Noise is often expected to make writing less reliable. Here a current pulse at three times the critical value reverses a magnetic bit, modelled as a single spin. A transverse field first tilts the spin, then vanishes suddenly as the pulse starts. The curves come from a linear theory for long pulses; Δ is the energy barrier divided by $kT$.

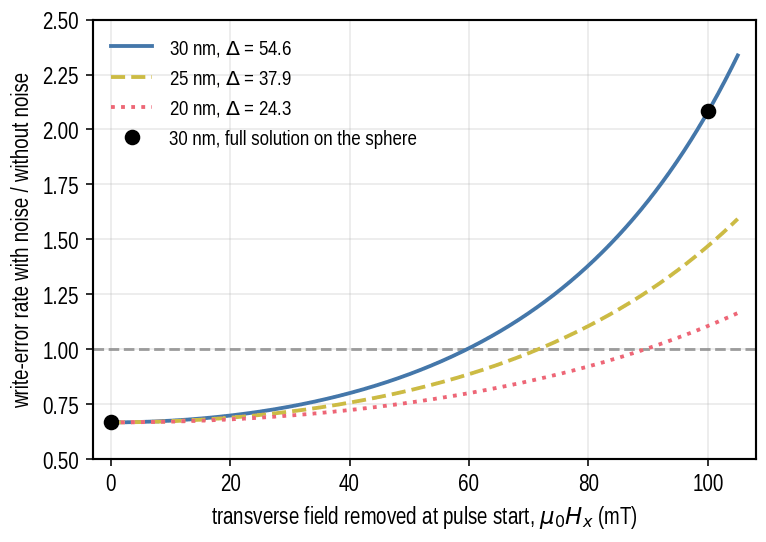

**1. With no transverse field, does thermal noise during the pulse cause more errors?**

No: at the left edge, all curves lie below the dashed line. The torque vanishes when the spin points exactly along its axis, so bits starting there fail. Noise nudges them off it.

**2. Why do the curves rise past 1?**

The tilt already moves the starts off the axis. Noise now also carries some back.

**3. Can the blue crossing predict the dotted one?**

Yes. The noise penalty depends on $\Delta H_x^2$, and Δ scales as diameter squared, so the crossing field scales as 1/diameter. Multiply the blue crossing field by 30/20 and check.

**4. Without noise, a 100 mT tilt cuts the 30 nm bit's errors 31-fold. What survives with noise?**

Divide the right black dot's height by the left one's: about 3.1. The benefit shrinks by that factor, to $31/3.1 = 10$-fold. Tilting still pays.